# Choosing the d-shell treatment and functional for a strained semiconductor

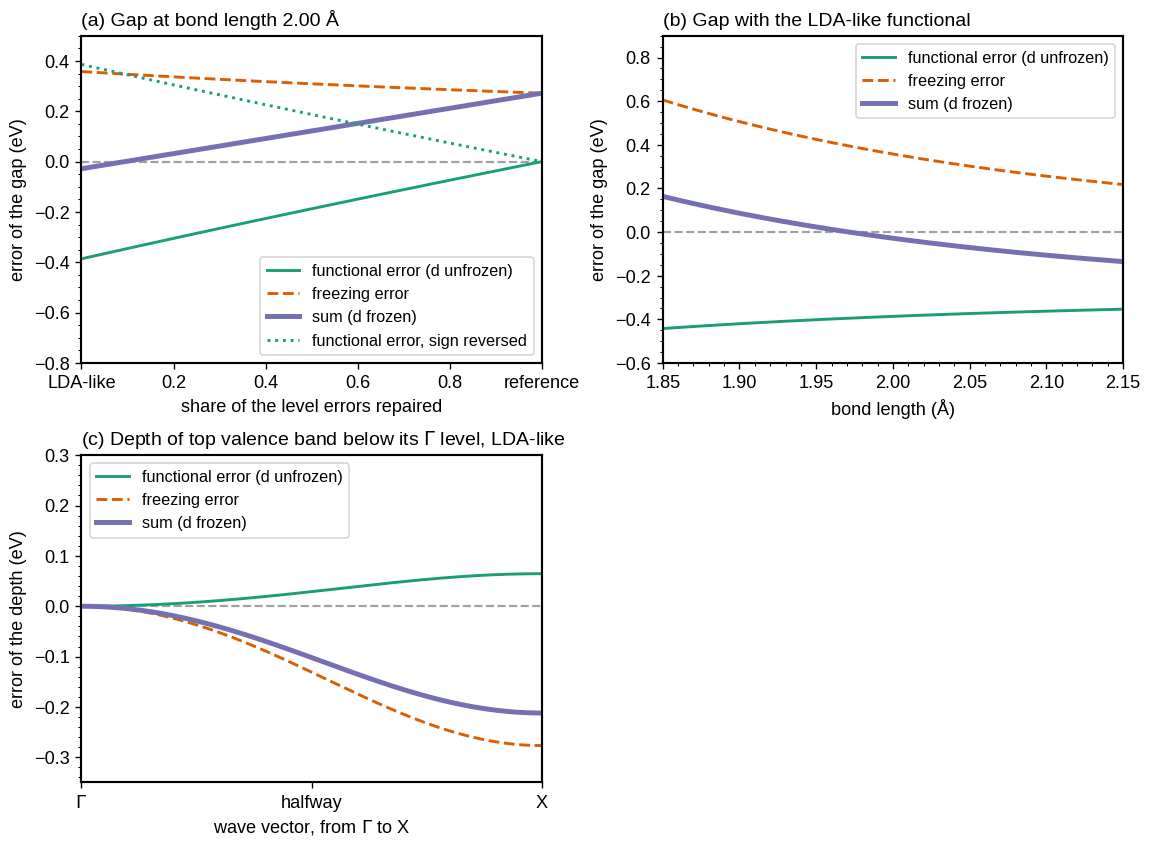

**Need.** A tight-binding model of a zinc-blende crystal must meet three tolerances against its reference:

1. the gap at bond length 2.00 Å, within 0.10 eV;
2. the change of the gap between 1.90 and 2.10 Å, within 0.10 eV;
3. the depth of the top valence band at X below its Γ level, within 0.10 eV.

**Options.** The cation d shell is either frozen or kept in the valence. The functional's errors in the s and d levels can be repaired by a share of 0, 0.2, 0.4, 0.6, 0.8 or 1. Each step costs more, so take the smallest share that works.

**Gap at one bond length.** In panel (a), mark the band between −0.10 and +0.10 eV. The thick curve (d frozen) lies inside it at the cheap end, the solid teal curve (d unfrozen) at the expensive end. No share on the list serves both treatments. On this test alone, the frozen shell with no repair would win.

**Response to strain.** A constant offset cancels in a change of gap, so in panel (b) only the rise or fall of a curve counts. From 1.90 to 2.10 Å the thick curve falls by about 0.19 eV, while the teal curve rises by about 0.06 eV. The frozen shell fails.

Repair cannot rescue it. Once the d orbitals are deleted, correcting their level does nothing, and correcting the s level moves the whole thick curve up without changing its shape. What is missing is the d shell's upward push on the valence edge, which strengthens as the bond shortens.

**Valence band.** Compare the right-hand ends of the thick and teal curves in panel (c) with the 0.10 eV tolerance. Only one passes. The s-level repair leaves this band alone, so the frozen result is the same at every share.

**Setting the share.** With d unfrozen, tests 2 and 3 are passed even without repair, and their errors shrink to zero as the d level approaches its reference position. Test 1 therefore sets the share. On the solid teal curve in panel (a), a share of 0.6 gives about −0.15 eV and fails; 0.8 gives about −0.07 eV and passes.

**Choice: d shell in the valence, share 0.8.** The margin on the gap is $0.10-0.07=0.03$ eV. The curve enters the tolerance band near 0.73, so the share itself has a margin of about 0.07.

**Using the choice elsewhere.** The model has round parameters, with level errors set so that they nearly cancel the freezing error at 2.00 Å. Only the p–d hopping varies with bond length, and freezing deletes the d orbitals at fixed potential; a real pseudopotential may retain part of their push. For a compound, carry over the three tests rather than the share, and measure the freezing error by comparing frozen and unfrozen calculations with the same functional and geometry.